A flat metal surface in a strong normal electric field can grow ripples: the field pulls harder on crests, while surface energy flattens them. At the neutral wavenumber $k_n$ the two balance, so longer ripples can grow and shorter ones decay. The curves come from linear theory for shallow ripples on a perfect conductor, with a flat counter-electrode at fixed voltage a distance $d$ away. The surface energy $\gamma$ is a rough value for magnesium, taken as equal for all orientations. With the electrode far away, $k_n$ becomes $k_c=\varepsilon_0E^2/\gamma$, where $\varepsilon_0=0.05526\ e/(\mathrm{V\,nm})$.

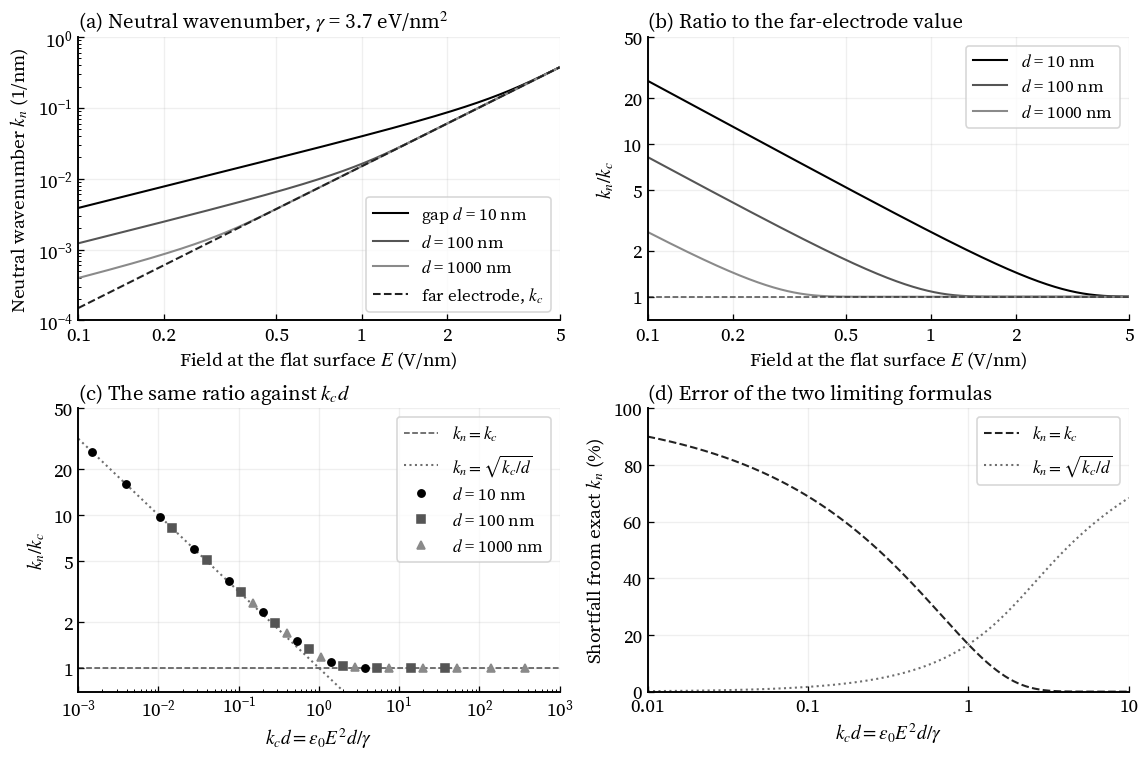

**1. In (a), follow the black solid line and the dashed line from 0.1 to 1 V/nm. How many decades does each climb, and why do they differ?**

The solid line climbs about one decade and the dashed line two, so $k_n\propto E$ with a close electrode and $k_n\propto E^2$ with a distant one.

The difference lies in what strengthens the field at a crest of height $h$. Far from the electrode, field lines crowd onto the crest, and the field rises by the fraction $kh$. Under a close electrode, a long ripple mainly narrows the gap, and the fraction is $h/d$, whatever the wavelength. The extra pull is $\varepsilon_0E^2$ times this fraction; the restoring pressure is $\gamma k^2h$. Equating them gives $k=k_c$ in the first case and $k=\sqrt{k_c/d}$ in the second.

**2. In (b), compare the $d=10$ nm curve at 1 V/nm with the $d=1000$ nm curve at 0.1 V/nm. What do their heights reveal?**

They are equal. The gap has grown a hundredfold and $E^2$ has fallen a hundredfold, leaving $k_cd$ unchanged. The full balance,

$$k_n\tanh(k_nd)=k_c,$$

shows why this is enough: multiplied by $d$, it contains only $k_nd$ and $k_cd$. The ratio $k_n/k_c$ therefore depends on $k_cd$ alone, and the three sets of markers in (c) trace one curve. At a tenth of the field, an electrode must be a hundred times farther away to matter equally little.

**3. Another metal has $\gamma=1.85$ eV/nm², with $E=0.5$ V/nm and $d=40$ nm. Which ripples can grow?**

No curve in (a) or (b) applies, but (c) and (d) still do, because $\gamma$ enters only through $k_c$:

$$k_c=\frac{0.05526\times0.5^2}{1.85}=0.00747\ \mathrm{nm^{-1}},\qquad k_cd=0.30.$$

This lies on the sloping side of (c), so start from the close-electrode formula: $\sqrt{k_c/d}=0.0137\ \mathrm{nm^{-1}}$. Now read the dotted curve in (d) at 0.30 and divide by one minus that shortfall, written as a fraction. The result is about $0.0144\ \mathrm{nm^{-1}}$, a neutral wavelength $2\pi/k_n$ of roughly 440 nm. Longer ripples can grow. The far-electrode formula would have put the limit near 840 nm, wrongly declaring a wide range of ripples stable.

**4. Return to $\gamma=3.7$ eV/nm². Hold the voltage at 100 V and bring the electrode in from 1000 to 100 nm. Does the far-electrode formula get worse?**

It gets better. The field rises from 0.1 to 1 V/nm, so in (b) you move from the left end of the lightest curve to the middle of the dark grey one. The ratio falls most of the way to 1.

Substituting $E=V/d$ explains the reversal:

$$k_cd=\frac{\varepsilon_0V^2}{\gamma d}.$$

At fixed voltage, this number *increases* as the gap closes. An electrode counts as far when $d$ is much larger than $1/k_c$, and that length shrinks as $d^2$, faster than the gap itself.

The changeover, $k_cd=1$, comes at

$$d=\frac{\varepsilon_0V^2}{\gamma}=\frac{0.05526\times100^2}{3.7}\approx150\ \mathrm{nm}.$$

There the two limiting formulas agree with each other, yet both are too low; the crossing in (d) tells you by how much. Since this gap scales as $V^2$, halving the voltage moves the changeover to about 37 nm.